QUESTION

How does the axial stress in a copper via recover below its free mouth?

I have a copper via of 50 µm diameter in a thick interposer. The stack is cooled by 100 K from a stress-free state. My model is a half-space in which the via and its surroundings share the same isotropic elastic constants. Far down the via the axial stress has some constant value, and at the free mouth it must vanish. What is σ_z on the axis in between? Does the shortfall die out exponentially or as a power of depth? I would like to see the law reached in two ways, so that one checks the other.

ANSWER

It dies out as a power of depth. On the axis, at depth z below the mouth,

σ_z(z) = −p₀ z³/(a² + z²)^(3/2),  p₀ = E e/(1 − ν),

and the fractional deficit from the deep value −p₀ is

D(z) = 1 − (1 + a²/z²)^(−3/2) → 3a²/(2z²) for z ≫ a.

Conventions
• z points into the body, the free surface is z = 0, and r is the distance from the via axis. The via fills r < a.
• Tension is positive.
• e is the free thermal strain of the via minus that of the interposer. The strain common to both causes no stress in a free body, so it is left out.
• E is Young's modulus, ν Poisson's ratio, λ and μ the Lamé constants, and κ = λ + 2μ/3 the bulk modulus.
• A comma marks a derivative: φ,zz = ∂²φ/∂z².

Numbers for your via

For the common elastic constants I take Voigt averages of the compiled copper values listed by D. N. Blaschke (C11 = 168.3 GPa, C12 = 121.2 GPa, C44 = 75.7 GPa):

κ = (C11 + 2C12)/3,  μ = (C11 − C12 + 3C44)/5,
E = 9κμ/(3κ + μ) = 145 GPa,  ν = (3κ − 2μ)/(6κ + 2μ) = 0.323.

The expansion coefficient of copper is 16.5 ppm/K (Kaye and Laby Online, NPL). For the interposer I assume 3 ppm/K. All constants are held fixed during cooling. Then e = −0.00135, which is negative because the copper would shrink more, and the deep axial stress is −p₀ = 290 MPa, a tension. These stresses belong to the model, since the interposer has been given copper's elastic constants and an assumed expansion.

With a = 25 µm:

z (µm) | σ_z (MPa) | D (%) | 3a²/(2z²) (%)
25 | 102 | 64.6 | 150
50 | 207 | 28.4 | 37.5
125 | 273 | 5.71 | 6
250 | 285 | 1.48 | 1.50

The last column exceeds D at every depth. The function (1 + q)^(−3/2) is convex in q = a²/z², so it lies above its tangent 1 − 3q/2.

Setting D = δ and solving for the depth gives z = a s/√(1 − s²) with s = (1 − δ)^(1/3). A deficit of 1 percent is reached at z = 305 µm, which is 6.10 via diameters.

ROUTE 1: CUT AN ENDLESS VIA, THEN RELEASE THE CUT

Step 1. The endless via.
Let the via run from z = −∞ to +∞. By symmetry u_z = 0. The radial displacement is u_r = Cr inside and u_r = Ca²/r outside, which is continuous at r = a. Hooke's law with the free strain e is

σ_ij = λ(∇·u)δ_ij + 2με_ij − 3κe δ_ij inside,

and the same without the last term outside. At the wall the radial stress must match:

2(λ + μ)C − 3κe = −2μC, so C = 3κe/[2(λ + 2μ)].

With 3κ/(λ + 2μ) = (1 + ν)/(1 − ν), this is C = m/2, where

m = (1 + ν)e/(1 − ν).

The axial stress inside is

σ_z = 2λC − 3κe = λm − (λ + 2μ)m = −2mμ = −E e/(1 − ν) = −p₀.

Outside, ∇·u = 0 and ε_zz = 0, so σ_z = 0 there. The shear stress σ_rz is zero everywhere.

Step 2. What the cut requires.
Cut the body at z = 0 and keep z > 0. The cut face carries σ_z = −p₀ on the disc r < a and nothing elsewhere. To free it, add a field with no thermal strain whose surface values are

σ_z = +p₀ for r < a,  σ_z = 0 for r > a,  σ_rz = 0,

and whose stresses vanish at great depth. Because the constants are equal on both sides of the wall, this added field lives in one homogeneous half-space.

Step 3. Response to one radial wave.
In an isotropic body without body forces, Love's function Z with ∇²∇²Z = 0 gives the axisymmetric stresses

σ_z = ∂/∂z [(2 − ν)∇²Z − Z,zz],
σ_rz = ∂/∂r [(1 − ν)∇²Z − Z,zz].

Take Z = (A + Bz) e^(−kz) J₀(kr). Then

∇²Z = −2kB e^(−kz) J₀(kr),
Z,zz = [k²(A + Bz) − 2kB] e^(−kz) J₀(kr).

The first of these is harmonic, so Z is biharmonic. The bracket for the shear stress is

[2νkB − k²A − k²Bz] e^(−kz) J₀(kr).

It vanishes at z = 0 for A = 2νB/k. With this A the bracket for the normal stress is −(2k + k²z)B e^(−kz) J₀(kr), and its z-derivative is

σ_z = k²B (1 + kz) e^(−kz) J₀(kr).

A surface traction J₀(kr) therefore reaches depth z multiplied by (1 + kz)e^(−kz). Poisson's ratio has dropped out.

Step 4. The disc.
The Hankel transform of the required traction is

∫₀^a p₀ J₀(kr) r dr = p₀ a J₁(ka)/k.

Inverting it with weight k dk, with each wave carried down by its depth factor, gives on the axis, where J₀ = 1,

σ_z(added) = p₀ a ∫₀^∞ J₁(ka)(1 + kz)e^(−kz) dk.

Two integrals are needed. The first is

∫₀^∞ J₁(ka)e^(−kz) dk = [1 − z/√(a² + z²)]/a,

and minus its z-derivative is

∫₀^∞ k J₁(ka)e^(−kz) dk = a/(a² + z²)^(3/2).

Hence

σ_z(added) = p₀ [1 − z/√(a² + z²) + a²z/(a² + z²)^(3/2)]
= p₀ [1 − z³/(a² + z²)^(3/2)].

Step 5. The sum.
Adding −p₀ from step 1 leaves

σ_z(z) = −p₀ z³/(a² + z²)^(3/2).

Why a power and not an exponential.
Each single wave decays exponentially, but the disc contains waves down to k = 0. At z ≫ a the factor e^(−kz) selects k of order 1/z, where J₁(ka) → ka/2. The added stress becomes

(p₀a²/2) ∫₀^∞ k(1 + kz)e^(−kz) dk = (p₀a²/2)(3/z²) = 3p₀a²/(2z²).

Divided by p₀, this is the deficit. The depth factor equals 1 at k = 0, so the net force πa²p₀ of the added traction passes through every plane of constant z. It spreads over a width proportional to z, and its stress falls as 1/z².

ROUTE 2: THERMAL SOURCES AND THEIR MIRROR IMAGE

Here no endless via is cut. The misfit strain is treated as a source inside the half-space from the start. Let the via first have a finite length L, filling 0 < z < L, with more of the same elastic medium below it.

Step 1. Field of the sources in full space.
With χ = 1 in the via and 0 outside, equilibrium reads

μ∇²u + (λ + μ)∇(∇·u) = (3λ + 2μ)∇(eχ).

The choice u = ∇φ satisfies it if

∇²φ = mχ,  m = (1 + ν)e/(1 − ν),

and the solution that decays at infinity is φ = −(m/4π)∫dV′/R, where R is the distance to the source point. Its stresses include

σ_zz = 2μ(φ,zz − ∇²φ),  σ_xz = 2μφ,xz.

Step 2. Tractions to remove.
Define the mirror potential ψ(x, y, z) = φ(x, y, −z). Its sources lie above the surface, so ψ is harmonic in z > 0. At z = 0⁺ the two potentials have equal derivatives along the surface and opposite first z-derivatives. Therefore

σ_zz = −2μ(φ,xx + φ,yy) = −2μ(ψ,xx + ψ,yy) = +2μψ,zz,
σ_xz = −2μψ,xz,

and likewise for σ_yz.

Step 3. The correcting field.
Two source-free solutions of the equilibrium equation can be built from ψ. With ẑ the unit vector along z, try

u′ = α∇ψ + β[z∇ψ,z − (3 − 4ν)ψ,z ẑ].

The bracket has Laplacian 2∇ψ,zz and divergence −2(1 − 2ν)ψ,zz. These cancel in ∇²u + ∇(∇·u)/(1 − 2ν) = 0, as required. Hooke's law gives

σ′_zz = 2μ{αψ,zz + β[zψ,zzz − 2(1 − ν)ψ,zz]},
σ′_xz = 2μ{αψ,xz + β[zψ,xzz − (1 − 2ν)ψ,xz]}.

A free surface at z = 0 requires

α − 2(1 − ν)β = −1,  α − (1 − 2ν)β = +1.

Subtracting gives β = 2, and then α = 3 − 4ν. In the normal stress the coefficient of ψ,zz is 3 − 4ν − 4(1 − ν) = −1, so the total is

σ_zz = 2μ[φ,zz − ∇²φ − ψ,zz + 2zψ,zzz].

This holds for any shape of the source region.

Step 4. Potentials on the via axis.
Since ∂(1/R)/∂z = −∂(1/R)/∂z′, the integral over z′ leaves the two end discs. A disc at axial distance t contributes

∫dA/R = 2πg(t),  g(t) = √(a² + t²) − |t|.

Thus on the axis

φ,z = (m/2)[g(z − L) − g(z)].

Write S(t) = t/√(a² + t²), with S′(t) = a²/(a² + t²)^(3/2). For 0 < z < L, differentiation gives

φ,zz = (m/2)[2 − S(z) − S(L − z)],  ∇²φ = m.

The mirror potential takes the values of φ at −z, outside the via:

ψ,zz = (m/2)[S(z) − S(L + z)],
ψ,zzz = (m/2)[S′(z) − S′(L + z)].

Step 5. Assemble.
With 2mμ = p₀,

σ_z = −p₀ {S(z) − zS′(z) + ½[S(L − z) − S(L + z)] + zS′(L + z)}.

This is the axial stress in a via of length L. Now let L → ∞ at fixed z. Both S(L − z) and S(L + z) tend to 1, and S′(L + z) tends to 0. What remains is

σ_z = −p₀[S(z) − zS′(z)]
= −p₀ [z(a² + z²) − a²z]/(a² + z²)^(3/2)
= −p₀ z³/(a² + z²)^(3/2),

the same law as in route 1. For large z, expanding (1 + a²/z²)^(−3/2) = 1 − 3a²/(2z²) + … gives the deficit 3a²/(2z²) again.

Step 5 ends in this expansion, and the plot compares it with the full deficit D(z) on the axis for a = 25 µm, both axes being logarithmic. Near the mouth D lies well below 3a²/(2z²), and with depth it merges into that straight line, the mark of a power law. It crosses the level of 1 percent at z = 305 µm, where the two curves nearly coincide.

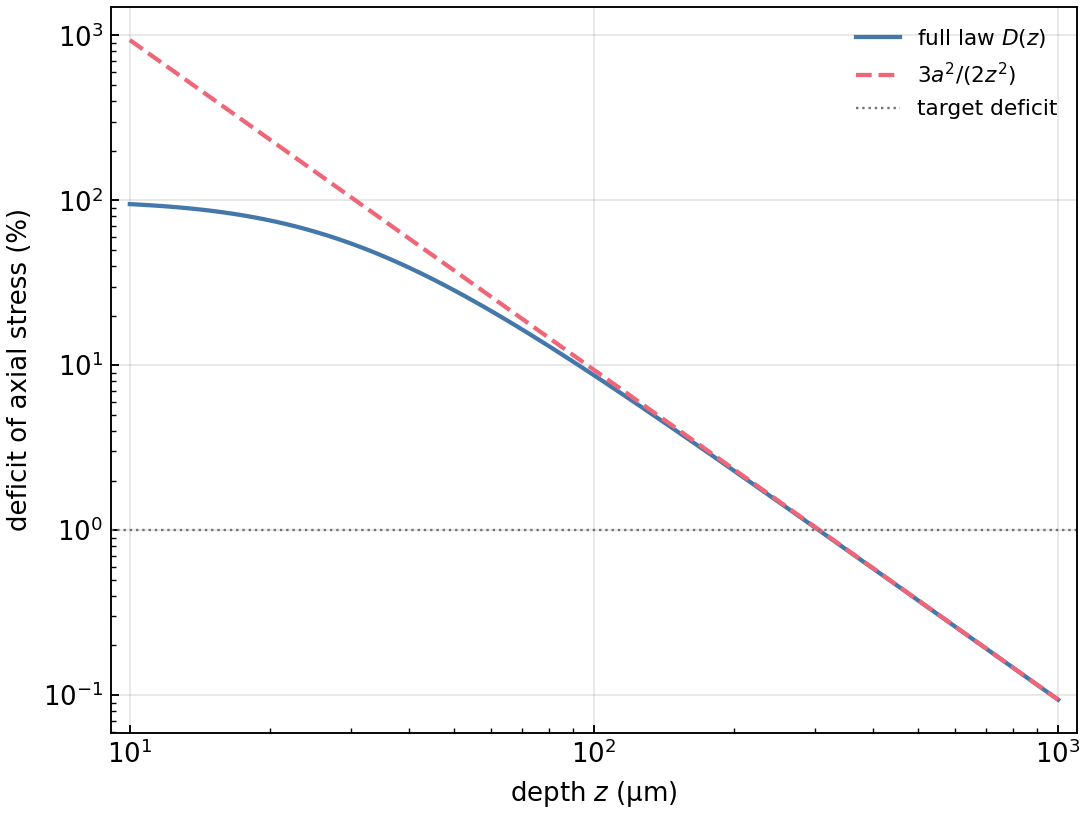

WHAT EACH ROUTE ASSUMES

Both routes
• Small strains and linear, isotropic elasticity, with no plastic flow.
• The same E and ν in via and interposer.
• A perfect bond at the wall r = a.
• A flat surface free of traction, and a body that extends without limit below and to the sides. The far face of the interposer is not in the model.
• A circular via and a misfit strain e that is isotropic and uniform in it.

Route 1 in particular
• The via is endless from the outset. This makes the starting field independent of z and the traction on the cut uniform over the disc.
• The problem is symmetric about the axis, because Love's function is used in its axisymmetric form.
• Equal constants enter when the added field crosses the wall as if the wall were absent.
• Superposition joins the two fields.

Route 2 in particular
• The sources occupy a finite region, so that the potential integral converges. The long via is the limit L → ∞ at fixed z.
• Equal constants enter at the first line, where λ and μ stand outside the derivatives throughout the body.
• The surface is a plane, because the correcting field is built from a mirror image.
• Axial symmetry is not needed until step 4, where the source region becomes a circular cylinder and the field point is placed on its axis.